# Why does the free energy per volume have a limit, and why does the shape of the container drop out?

## Question

The bulk free energy density is defined as $f(\rho,T)=\lim F/V$, with $V\to\infty$ and $N/V\to\rho$. I cannot evaluate the partition function of interacting particles, so I do not see why this limit exists, or why a cube and a sphere should give the same value. Which conditions on the pair potential are sufficient, and does a square-well model of methane satisfy them?

## Answer

Two conditions, stability and tempering, give a limit along a sequence of doubling cubes: this is the Fisher–Ruelle argument of Problems 1 to 3. For a hard core of diameter $\sigma$ with a bounded attraction of finite range, in three dimensions and for $0<\rho\sigma^3<1$, Problems 4 to 7 show that the limit is the same for all sequences of containers in which a boundary layer of any fixed thickness takes a vanishing share of the volume (van Hove sequences). Problem 8 applies both results to the methane model.

**Conventions.** Take $N$ identical classical particles of mass $m$ in $d$ dimensions, with their centres confined by hard walls to a bounded region $\Lambda$ of volume $V$. The temperature $T>0$ is fixed, $\beta=1/k_BT$, and $\lambda=(2\pi\hbar^2\beta/m)^{1/2}$ is the thermal wavelength. With a pair potential $\phi$,

$$Z(N,\Lambda)=\frac{1}{N!\,\lambda^{dN}}\int_{\Lambda^N}e^{-\beta U}\,d^{dN}x,\qquad U=\sum_{i<j}\phi(|x_i-x_j|).$$

The free energy is $F=-k_BT\ln Z$, with $F=0$ for $N=0$ and $F=+\infty$ when $Z=0$. For a cube of side $L$ write $Z(N,L)$ and $F(N,L)$. The two conditions are:

- **Stability.** There is a constant $B\ge0$ such that $U\ge-NB$ for every $N$ and every configuration.
- **Tempering.** There are constants $A\ge0$, $\varepsilon>0$ and $r_0>0$ such that $\phi(r)\le Ar^{-d-\varepsilon}$ for $r\ge r_0$.

### Problem 1. A floor under the free energy

*Use stability to bound $F/V$ from below in a region of any shape.*

**Solution.** The integrand is at most $e^{\beta NB}$. The series of $e^N$ contains the term $N^N/N!$, so $N!\ge(N/e)^N$. Therefore

$$Z\le\left(\frac{eV\,e^{\beta B}}{N\lambda^d}\right)^N .$$

Taking the logarithm gives

$$\frac FV\ge f_{\rm low}(N/V),\qquad f_{\rm low}(\rho)=\rho k_BT\left[\ln(\rho\lambda^d)-1\right]-\rho B. \tag{1}$$

The function $f_{\rm low}$ is convex, because its second derivative is $k_BT/\rho>0$.

### Problem 2. Packing small containers into a large one

*Let $\Lambda$ contain regions $\Lambda_1,\dots,\Lambda_p$ whose mutual distances are at least $R\ge r_0$. For $N=n_1+\dots+n_p$, show that*

$$F(N,\Lambda)\le\sum_{i=1}^pF(n_i,\Lambda_i)+\frac{AN^2}{2R^{d+\varepsilon}}. \tag{2}$$

**Solution.** The integrand of $Z$ is non-negative, so discarding configurations cannot increase $Z$. Keep those with $n_i$ particles in $\Lambda_i$ for each $i$. There are $N!/\prod_i n_i!$ ways to assign the particle labels to the regions, and they contribute equally. This factor turns the prefactor $1/N!$ into $\prod_i 1/n_i!$.

The energy is the sum of the energies within the regions and a cross term. Fewer than $N^2/2$ pairs join different regions, and by tempering each contributes at most $AR^{-d-\varepsilon}$. Replacing the cross term by this bound makes the integral factorise:

$$Z(N,\Lambda)\ge\exp\left(-\frac{\beta AN^2}{2R^{d+\varepsilon}}\right)\prod_iZ(n_i,\Lambda_i).$$

Applying $-k_BT\ln$ to both sides gives (2).

### Problem 3. Doubling cubes

*Fix $\rho>0$. Choose $\gamma$ with $2^{d/(d+\varepsilon)}<\gamma<2$, a length $w$ with $w(2-\gamma)\ge r_0$, and a length $a>w$ for which $\rho a^d$ is an integer. For $k=0,1,2,\dots$ define*

$$L_k=2^ka-w\gamma^k,\qquad W_k=(2^ka)^d,\qquad N_k=\rho W_k,\qquad f_k=\frac{F(N_k,L_k)}{W_k}.$$

*Assume that $f_0$ is finite. Show that $F(N_k,L_k)/L_k^d$ has a finite limit.*

**Solution.** Put one cube of side $L_k$ into each of the $2^d$ corners of the cube of side $L_{k+1}$. The small cubes are separated by corridors of width

$$R_k=L_{k+1}-2L_k=w(2-\gamma)\gamma^k\ge r_0 .$$

Since $N_{k+1}=2^dN_k$, each small cube can take $N_k$ particles. Divide (2) by $W_{k+1}=2^dW_k$:

$$f_{k+1}\le f_k+\frac{A\rho^2W_{k+1}}{2R_k^{d+\varepsilon}}.$$

At each step the volume $W_{k+1}$ grows by the factor $2^d$ and the denominator by $\gamma^{d+\varepsilon}$. Hence

$$f_{k+1}\le f_k+c\,\theta^k,\qquad \theta=\frac{2^d}{\gamma^{d+\varepsilon}},\qquad c=\frac{A\rho^2(2a)^d}{2R_0^{d+\varepsilon}}. \tag{3}$$

The lower restriction on $\gamma$ makes $\theta<1$. For example, $d=3$, $\varepsilon=3$ and $\gamma=3/2$ give $\theta$ = 0.702.

Now add to $f_k$ the sum of all the remaining error terms:

$$\tilde f_k=f_k+\frac{c\,\theta^k}{1-\theta}.$$

By (3), $\tilde f_{k+1}\le\tilde f_k$. By (1) and $L_k^d\le W_k$, also $\tilde f_k\ge f_k\ge f_{\rm low}(\rho)$. A non-increasing sequence that is bounded below converges, and since $\theta^k\to0$, the sequence $f_k$ has the same limit $f_\infty$.

The upper restriction $\gamma<2$ gives

$$\frac{L_k^d}{W_k}=\left[1-\frac wa\left(\frac\gamma2\right)^k\right]^d\to1 .$$

Thus $N_k/L_k^d\to\rho$, and

$$\lim_{k\to\infty}\frac{F(N_k,L_k)}{L_k^d}=f_\infty,\qquad f_{\rm low}(\rho)\le f_\infty\le f_0+\frac{c}{1-\theta}. \tag{4}$$

The corridors widen fast enough for the interaction across them to be summable, and slowly enough for their share of the volume to vanish. The condition $\varepsilon>0$ leaves room for a $\gamma$ that does both. If $A=0$, then $c=0$ and no lower restriction from $\theta$ is needed: one may take $\gamma=1$, and $f_k$ itself is non-increasing.

### Problem 4. A hard core with an attraction of finite range

*From here on let $d=3$, and let $\phi=+\infty$ for $r<\sigma$, $-u\le\phi\le0$ for $\sigma\le r<b$, and $\phi=0$ for $r\ge b$. Verify both conditions. Then bound from above the free energy of $M^3$ particles in a cube of side $L=Ms$, where $M$ is an integer and $s>\sigma$.*

**Solution.** Since $\phi\le0$ for $r\ge\sigma$, tempering holds with $A=0$ and $r_0=\sigma$.

In a configuration of finite energy, balls of diameter $\sigma$ and volume $v_0=\pi\sigma^3/6$ around the particles do not overlap. The ball of one particle and the balls of all its partners within the range $b$ lie inside a sphere of radius $b+\sigma/2$. Comparing volumes bounds the number of partners by $z$ below. Each pair has energy at least $-u$ and is shared by two particles, so stability holds with

$$B=\frac{zu}{2},\qquad z=\left(\frac{2b}{\sigma}+1\right)^3-1. \tag{5}$$

For the upper bound, divide the cube into $M^3$ cells of side $s$. Confine one particle to a cube of side $s-\sigma$ at the centre of each cell. These small cubes are at least $\sigma$ apart, and each has the partition function $(s-\sigma)^3/\lambda^3$. Inequality (2) gives

$$\frac{F(M^3,L)}{L^3}\le C,\qquad C=\frac{3k_BT}{s^3}\ln\frac{\lambda}{s-\sigma}. \tag{6}$$

### Problem 5. Filling a region of general shape

A sequence of regions is a **van Hove sequence** if $V\to\infty$ and, for each fixed $h>0$, the volume of the points within distance $h$ of the boundary, divided by $V$, tends to zero. Take such a sequence, with $N/V\to\rho$ and $0<\rho\sigma^3<1$.

Choose $s$ with $\sigma<s<\rho^{-1/3}$. Take $L=Ms$ so large that $L>2b+\sigma$ and $\rho(L+\sigma)^3<M^3$. Let $n_*$ be the largest $n$ with $Z(n,L)>0$. Equation (6) and a comparison of volumes give

$$M^3\le n_*\le\frac{(L+\sigma)^3}{v_0}.$$

Removing a particle creates no overlap, so $F(n,L)$ is finite for all $n\le n_*$. Define $G_L(x)$ on $0\le x\le n_*$ as the largest convex function with $G_L(n)\le F(n,L)$ at the integers. Its graph is a polygon whose corners are among the points $(n,F(n,L))$.

*Show that, along the sequence,*

$$\limsup\frac FV\le\frac{G_L\big(\rho(L+\sigma)^3\big)}{(L+\sigma)^3}. \tag{7}$$

**Solution.** Lay a cubic grid of fixed spacing $\ell$ over space. A cell that meets $\Lambda$ without being contained in it lies within $\sqrt3\,\ell$ of the boundary. By the van Hove condition, $p\ell^3/V\to1$, whether $p$ counts the cells contained in $\Lambda$ or the cells that meet it.

Take $\ell=L+\sigma$ and use the $p$ cells contained in $\Lambda$, so that $N/p\to\rho(L+\sigma)^3$. Centre a cube of side $L$ in each cell. These cubes are at least $\sigma$ apart, so (2) applies with no cross term.

For large $V$ the number $N/p$ lies under an edge of the polygon, with corners at integers $n'<n''$. Put $n'$ particles into every cube. Then raise one cube after another to $n''$ until all $N$ particles are placed. At most one cube is left with an intermediate number $n$. Since $G_L$ is linear along the edge and equals $F$ at its corners,

$$F(N,\Lambda)\le p\,G_L(N/p)+\big[F(n,L)-G_L(n)\big].$$

At fixed $L$ the bracket takes finitely many finite values, so it vanishes on division by $V$. The continuity of $G_L$ then gives (7).

### Problem 6. Cutting a region of general shape

*With $g_L=G_L(\rho L^3)/L^3$, show that*

$$\liminf\frac FV\ge g_L-\Delta_L^-, \tag{8}$$

*where*

$$\Delta_L^-=\frac{Bn_s+k_BT\ln\left[1+(L+\sigma)^3/v_0\right]}{L^3},\qquad n_s=\frac{(L+\sigma)^3-(L-2b-\sigma)^3}{v_0}.$$

**Solution.** Now take $\ell=L$ and use the $p$ cells that meet $\Lambda$, so that $N/p\to\rho L^3$. Enlarging $\Lambda$ to their union cannot decrease $Z$.

A particle that interacts with a particle of another cell lies within $b$ of the surface of its own cell. Its ball then lies in the shell between concentric cubes of sides $L+\sigma$ and $L-2b-\sigma$. A cell therefore holds at most $n_s$ such particles. Each has at most $z$ partners, so the energy of all pairs that join different cells is at least $-pn_szu/2=-pBn_s$.

Sort the configurations by the occupation numbers of the cells and count the labels as in Problem 2:

$$Z(N,\Lambda)\le e^{\beta pBn_s}\sum_{n_1+\dots+n_p=N}\ \prod_{i=1}^pZ(n_i,L).$$

The sum has at most $(n_*+1)^p$ non-zero terms. In each of them, Jensen's inequality for the convex function $G_L$ gives

$$\sum_iF(n_i,L)\ge\sum_iG_L(n_i)\ge p\,G_L(N/p).$$

Consequently

$$F(N,\Lambda)\ge p\left[G_L(N/p)-Bn_s-k_BT\ln(n_*+1)\right].$$

Dividing by $V$, passing to the limit and inserting the upper bound on $n_*$ gives (8).

### Problem 7. Closing the gap

*Show that $F/V$ converges, and that its limit is the same for all van Hove sequences with the same $\rho$.*

**Solution.** The bounds (7) and (8) involve $G_L$ at two different arguments, which convexity relates. Put

$$x_1=\rho L^3,\qquad x_2=\rho(L+\sigma)^3,\qquad x_3=M^3,\qquad q=\frac{L^3}{(L+\sigma)^3}.$$

Then $x_2=(1-t)x_1+tx_3$, with

$$t=\frac{1-q}{q}\,\frac{\rho s^3}{1-\rho s^3},\qquad 0<t<1 .$$

By convexity and (6), the right side of (7) is at most

$$q\left[(1-t)g_L+tC\right]=g_L-\left[1-q(1-t)\right]g_L+qtC .$$

The function $L^3f_{\rm low}(x/L^3)$ is convex and lies below $F(n,L)$ at the integers, so it lies below $G_L$. Hence $g_L\ge f_{\rm low}(\rho)$. The square bracket on the right is positive, so replacing the $g_L$ that multiplies it by $f_{\rm low}(\rho)$ preserves the upper bound. On inserting (1) and (6), the thermal wavelength cancels from the terms added to $g_L$, and they sum to

$$\Delta_L^+=\frac{(1-q)\,\rho}{1-\rho s^3}\left(B+k_BT\left[1-\ln\big(\rho(s-\sigma)^3\big)\right]\right).$$

Together with (8), this gives

$$g_L-\Delta_L^-\le\liminf\frac FV\le\limsup\frac FV\le g_L+\Delta_L^+ . \tag{9}$$

Neither end of this interval depends on the sequence of regions. As $L=Ms\to\infty$, its width vanishes according to $L(\Delta_L^-+\Delta_L^+)\to K$, where

$$K=\frac{6B(b+\sigma)}{v_0}+\frac{3\sigma\rho}{1-\rho s^3}\left(B+k_BT\left[1-\ln\big(\rho(s-\sigma)^3\big)\right]\right).$$

The lower and upper limits in (9) therefore coincide, and two different sequences cannot have different limits. For the potentials of Problem 4, for $T>0$ and $0<\rho\sigma^3<1$,

$$\boxed{\,f(\rho,T)=\lim\frac FV\ \text{ is finite and is the same for all van Hove sequences.}\,}$$

The doubling cubes form a van Hove sequence, so $f=f_\infty$. Inequality (9) also gives $g_L\to f$. One choice of $s$ serves for all densities up to a given $\rho$, and each $g_L$ is convex in the density. As their pointwise limit, $f$ is convex in $\rho$.

### Problem 8. Square-well methane

*Model methane as a structureless classical particle of mass 16.04 amu, with $\phi=-u$ throughout $\sigma\le r<b$. The assumed parameters are $\sigma$ = 0.37 nm, $b/\sigma$ = 1.5 and $u/k_B$ = 150 K, and all results below belong to this model. At $T$ = 300 K and $\rho$ = 1 nm⁻³, show that $f$ exists, bracket its value, and bound its distance from $g_L$.*

**Solution.** *Conditions.* Tempering holds with $A=0$. Equation (5) gives $z$ = 63 and $B/k_BT$ = 15.75. The reduced density is $\rho\sigma^3$ = 0.0507, which is below 1, so Problem 7 applies.

*Doubling cubes.* Take $\gamma=1$, $w=\sigma$ and $a$ = 10 nm. The first cube has side $L_0$ = 9.63 nm and holds $N_0$ = 1000 molecules.

To see that $f_0$ is finite, place the molecules one by one. Each excludes at most the volume $v=4\pi\sigma^3/3$ from the centres that follow, and $e^{-\beta U}\ge1$ when no cores overlap. For $Nv<V$, therefore,

$$Z\ge\frac{1}{N!\,\lambda^{3N}}\prod_{j=0}^{N-1}(V-jv). \tag{10}$$

In the first cube $N_0v/L_0^3$ = 0.238, which is below 1, so $Z>0$. By (3) with $c=0$, the sequence $f_0\ge f_1\ge f_2\ge\dots$ converges to $f$ from above.

*Other shapes.* For a sphere of radius $r>h$, the layer within $h$ of the surface has the relative volume $6h/r+2(h/r)^3$. For a rectangular box with edges $\ell_i>2h$, its relative volume is at most $\prod_i(1+2h/\ell_i)-\prod_i(1-2h/\ell_i)$. Growing spheres, and boxes whose shortest edge grows without bound, are thus van Hove sequences and give the same $f$ as the cubes.

*Value.* Put $y=\rho v$, which here equals 0.212. In (10), apply Stirling's formula to $N!$. The logarithm of the product becomes a Riemann sum for the integral $-\int_0^y\ln(1-x)\,dx=(1-y)\ln(1-y)+y$, so that

$$f\le f_{\rm up}=\rho k_BT\left[\ln(\rho\lambda^3)-1\right]+\frac{k_BT}{v}\left[(1-y)\ln(1-y)+y\right].$$

With $\lambda$ = 0.0252 nm and $\rho k_BT$ = 4.14 × 10⁶ J/m³, this bound and (1) give

−27.8 $\le f/(\rho k_BT)\le$ −11.9.

*Finite cubes.* Choose $s$ = 0.5 nm, which lies between $\sigma$ and $\rho^{-1/3}$. The three sides below are multiples of $s$ and meet the conditions of Problem 5.

| $L$ (mm) | $\Delta_L^-/(\rho k_BT)$ | $\Delta_L^+/(\rho k_BT)$ |
|---|---|---|
| 0.01 | 0.330 | 0.00290 |
| 0.1 | 0.0330 | 2.90 × 10⁻⁴ |
| 1 | 0.00330 | 2.90 × 10⁻⁵ |

The width of the interval (9) falls as $K/L$, with $K/(\rho k_BT)$ = 3320 nm. The convex envelope of the free energy of a single cube of side 1 mm thus fixes the bulk free energy per molecule, $f/\rho$, to an interval of width 0.00332 $k_BT$, and this interval holds for every van Hove sequence of containers.

How large must a cube be for $g_L$ to fix $f$ closely? The plot shows the two margins of (9) per molecule against $L$ for the methane model at $T$ = 300 K and $\rho$ = 1 nm⁻³, where $L$ is understood to be a multiple of $s$ = 0.5 nm. Both fall as $1/L$ for large cubes, with $\Delta_L^-$ making up almost all of the width $K/L$, and the interval becomes narrower than the bracket between $f_{\rm low}$ and $f_{\rm up}$ (horizontal line) once $L$ exceeds about 210 nm.

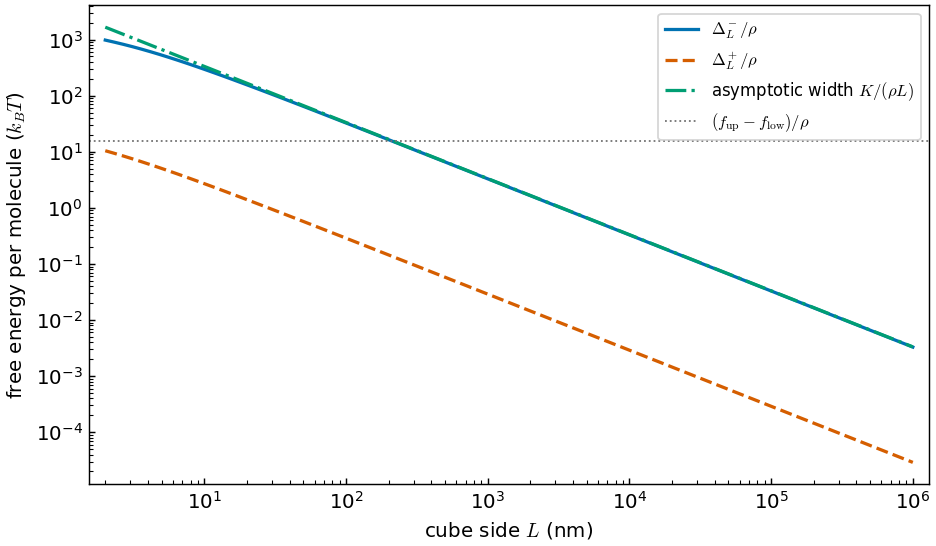

